Appendix: Width of a local line at fixed RC delay when the resistivity depends on the width

PROBLEM

A local wiring level is modelled by straight metal lines of rectangular cross-section, with conducting width w and height Aw. The aspect ratio is A = 2. The widths of interest run from 10 nm to 20 nm, and the reference length is l = 5 µm. The resistivity of the model metal follows

ρ(w) = ρ₀ (1 + b/w),

with the assumed parameters ρ₀ = 2 × 10⁻⁸ Ω m and b = 40 nm. The capacitance per unit length of a line has the assumed value c = 200 pF/m at one width in this range.

When w is changed, the line height, the spacing to the neighbours and all dielectric thicknesses change by the same factor, and the permittivity of each dielectric region stays the same. The neighbouring conductors are held at fixed potential. Each line is driven at one end by an ideal voltage step and is open at the other end. Inductance and leakage are left out of the model. The delay is the time at which the far end reaches half of the applied step, and its target is τ = 0.3 ps.

(a) Derive the delay of a line in terms of its resistance and capacitance per unit length.

(b) Derive the relation between width and length at fixed delay. Find its limits for w much larger and much smaller than b, and the local exponent p = d ln w/d ln l.

(c) Find the delay of the reference length at both ends of the width range, and the width at which this length meets the target.

(d) Find the lengths that meet the target at widths of 10 nm and 20 nm, and the mean exponent between them. Compare the result with extrapolation from the line of part (c) by the two limiting power laws.

(e) The delay target is halved while the length stays at 5 µm. Find the new width.

SOLUTION

(a) Delay of the distributed line

Let r and c be the resistance and capacitance per unit length, V(x,t) the voltage and i(x,t) the current. Ohm's law and charge conservation on a short element give

∂V/∂x = −r i,  ∂i/∂x = −c ∂V/∂t.

Eliminating the current gives the diffusion equation

∂²V/∂x² = r c ∂V/∂t.

With the step height V₀, define u = V/V₀, ξ = x/l and θ = t/(r c l²). The problem then contains no parameter:

∂u/∂θ = ∂²u/∂ξ²,
u = 1 at ξ = 0,  ∂u/∂ξ = 0 at ξ = 1,  u = 0 at θ = 0.

The second boundary condition states that no current leaves the open end. The delay therefore has the form

t = κ r c l²,  (1)

where κ is the value of θ at which u(1,θ) = 1/2.

To find κ, write u = 1 − f. The function f vanishes at ξ = 0, has zero slope at ξ = 1 and starts from f = 1. The modes that meet both boundary conditions are sin(kₙξ) with kₙ = (2n+1)π/2 and n = 0, 1, 2, … Each decays as exp(−kₙ²θ). Since cos kₙ = 0, the expansion coefficient of the initial value is

2 ∫₀¹ sin(kₙξ) dξ = 2/kₙ = 4/[(2n+1)π].

At the far end sin kₙ = (−1)ⁿ, so the half-level condition reads

Σₙ (−1)ⁿ {4/[(2n+1)π]} exp[−(2n+1)²π²κ/4] = 1/2.

Its solution is κ = 0.3787. Keeping the term n = 0 alone gives κ ≈ (4/π²) ln(8/π) = 0.3788, which agrees with the full sum to within one part in a thousand.

The half level is crossed once. By the maximum principle u is not negative. The difference u(ξ,θ+δ) − u(ξ,θ), with δ > 0, obeys the same diffusion equation, vanishes at ξ = 0, has zero slope at ξ = 1 and starts from the non-negative value u(ξ,δ). The strong maximum principle makes it positive at ξ = 1 for θ > 0, so the far-end voltage rises steadily.

(b) Relation between width and length

The cross-sectional area is Aw², which gives

r = ρ(w)/(A w²) = ρ₀ (w + b)/(A w³).

The capacitance per unit length does not change with w under the stated scaling. To see this, consider the electrostatic energy per unit length at fixed conductor potentials,

U = (1/2) ∫ ε |∇φ|² dx dy.

If all transverse dimensions are multiplied by s, the potential φ(x/s, y/s) solves the scaled problem. Its squared gradient carries a factor 1/s² and the area element a factor s². Hence U and c keep their values.

Inserting r into equation (1) gives

t = κ ρ₀ c l² (w + b)/(A w³).  (2)

Setting t = τ and solving for w³ gives the width law

w³ = K l² (w + b),  K = κ ρ₀ c/(A τ).  (3)

The unit of K is (Ω m)(F/m)/s = Ω F/s = 1, so K is a pure number. Both sides of equation (3) then have the unit of a volume.

It is useful to introduce the width that the same length would need if b were zero:

w₀ = l √K.

Equation (3) becomes w³ = w₀² (w + b), or

w₀ = w (1 + b/w)^(−1/2).  (4)

The limits follow from equation (4).

Wide lines, w ≫ b. Expanding the bracket gives w₀ = w − b/2 + terms that vanish as b/w → 0. Hence w → l √K + b/2. The leading growth is proportional to l, and the size effect leaves a constant addition of b/2.

Narrow lines, w ≪ b. Equation (3) can be written w³ = K b l² (1 + w/b). As w/b → 0 this gives w → (K b)^(1/3) l^(2/3).

For the local exponent, take the logarithm of equation (3) and differentiate at constant K and b:

3 d ln w = 2 d ln l + [w/(w + b)] d ln w.

Collecting the terms in d ln w gives

p = d ln w/d ln l = 2(w + b)/(2w + 3b).  (5)

With x = w/b this is p = 2(1 + x)/(3 + 2x), whose derivative is dp/dx = 2/(3 + 2x)². The derivative is positive, so p rises steadily from 2/3 at x → 0 to 1 at x → ∞.

Equation (3) also has a closed solution. Put w = (2w₀/√3) cosh q in w³ − w₀² w = w₀² b and use 4 cosh³q − 3 cosh q = cosh 3q. The left side becomes [2w₀³/(3√3)] cosh 3q, so

cosh 3q = 3√3 b/(2w₀),

and therefore

w = (2w₀/√3) cosh{(1/3) arcosh[3√3 b/(2w₀)]}.  (6)

This form applies when 3√3 b ≥ 2w₀. The solution is the one positive root, because l² = w³/[K(w + b)] increases steadily from zero to infinity with w.

(c) Delay and width at the reference length

The total capacitance of the reference length is

C = c l = (200 pF/m)(5 µm) = 1 fF.

At w = 10 nm the resistivity factor is 1 + b/w = 5. The total resistance and the delay are

R = ρ₀ (1 + b/w) l/(A w²) = 2500 Ω,
t = κ R C = 0.947 ps.

At w = 20 nm the factor is 3, and

R = 375 Ω,
t = κ R C = 0.142 ps.

The target of 0.3 ps lies between these delays. Equation (2) contains (w + b)/w³ = 1/w² + b/w³, which falls as w increases, so the required width lies between 10 nm and 20 nm.

The constant of the width law is

K = κ ρ₀ c/(A τ) = 2.52 × 10⁻⁶,

and the width without the size effect is

w₀ = l √K = 7.95 nm.

The argument of the inverse hyperbolic cosine in equation (6) is 3√3 b/(2w₀) = 13.1. It exceeds 1, so equation (6) applies and gives

w = 15.2 nm.

Substitution back into the delay checks this value. At this width the resistance is R = 792 Ω, and κ R C = 0.300 ps, which is the target.

Equation (4) also gives the cost of the size effect. The width is larger than w₀ by the factor

w/w₀ = √(1 + b/w) = 1.91,

and the metal cross-section is larger by its square, 1 + b/w = 3.64. At fixed delay and length, the cross-section thus grows by the same factor as the resistivity at the width finally chosen.

Both limiting laws underestimate the width when their leading terms are used with the model parameters. From w² = w₀²(1 + b/w) follows w > w₀, and from w³ = w₀²(b + w) follows w > (w₀² b)^(1/3). The second bound is 13.6 nm, which is closer to the solution than w₀.

The two limiting laws cross at a width equal to b, and the full width law lies above both of them there. All three widths are plotted against the line length at the fixed delay τ = 0.3 ps, with A = 2, ρ₀ = 2 × 10⁻⁸ Ω m, b = 40 nm and c = 200 pF/m. The full curve stays close to the two-thirds law for short lines and bends towards the linear law as the length increases.

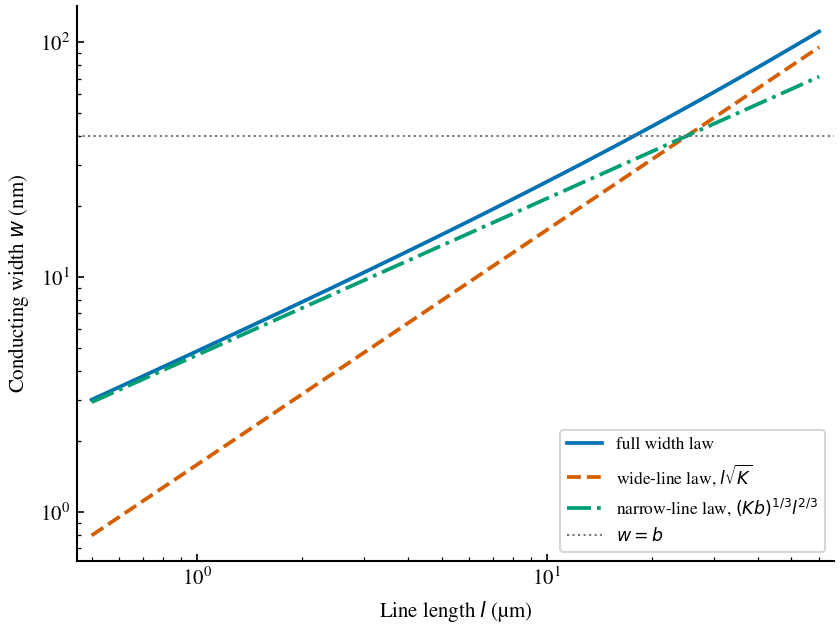

(d) Lengths served by the two widths

Solving equation (3) for the length gives

l = √{w³/[K (w + b)]}.  (7)

The results are

w = 10 nm:  l = 2.81 µm,
w = 20 nm:  l = 7.27 µm.

Doubling the width therefore multiplies the permitted length by 2.58. This ratio can be obtained without K. With subscripts 1 and 2 for the narrower and wider line,

(l₂/l₁)² = (w₂/w₁)³ (w₁ + b)/(w₂ + b).

For a given pair of widths the ratio depends on the single material parameter b. The values of ρ₀, c, A and τ cancel.

The mean exponent over the interval is

ln(w₂/w₁)/ln(l₂/l₁) = 0.731.

It is the average of p over ln l. Equation (5) gives p = 0.714 at the narrower width and p = 0.750 at the wider one. Since p rises with w, the mean lies between these values.

Now extrapolate from the line of part (c), with length 5 µm and width 15.2 nm, to the length 7.27 µm. The two limiting power laws give

w ∝ l:  22.0 nm,
w ∝ l^(2/3):  19.4 nm.

The width law gives 20 nm. The linear rule overestimates the width and the two-thirds rule underestimates it. This order follows from 2/3 < p < 1: integrating p over ln l between a shorter length l₁ and a longer length l₂ gives

(l₂/l₁)^(2/3) < w₂/w₁ < l₂/l₁.

A planner who knows one line that meets the target can thus bracket the width of a longer line without knowing b.

(e) Halved delay target

By equation (3), K is proportional to 1/τ, so length and target enter the width law through l²/τ. Halving τ at fixed l has the same effect on the width as multiplying l by √2 at fixed τ. The width without the size effect becomes

√2 w₀ = 11.2 nm.

Equation (6) with this value in place of w₀ gives

w = 19.6 nm.

The width grows by the factor 1.29, compared with √2 = 1.41 for a resistivity that does not depend on width. The smaller factor arises because widening the line also lowers its resistivity.

RESULT

For an ideally driven, open-ended RC line with fixed aspect ratio, a transverse environment that scales with the width, and resistivity ρ₀(1 + b/w), the width at fixed delay obeys

w³ = K l² (w + b),  K = κ ρ₀ c/(A τ),  κ = 0.3787.

The width grows as l for w ≫ b and as l^(2/3) for w ≪ b. With the assumed parameters, the model line of length 5 µm needs a width of 15.2 nm for a delay of 0.3 ps, and 19.6 nm for half that delay.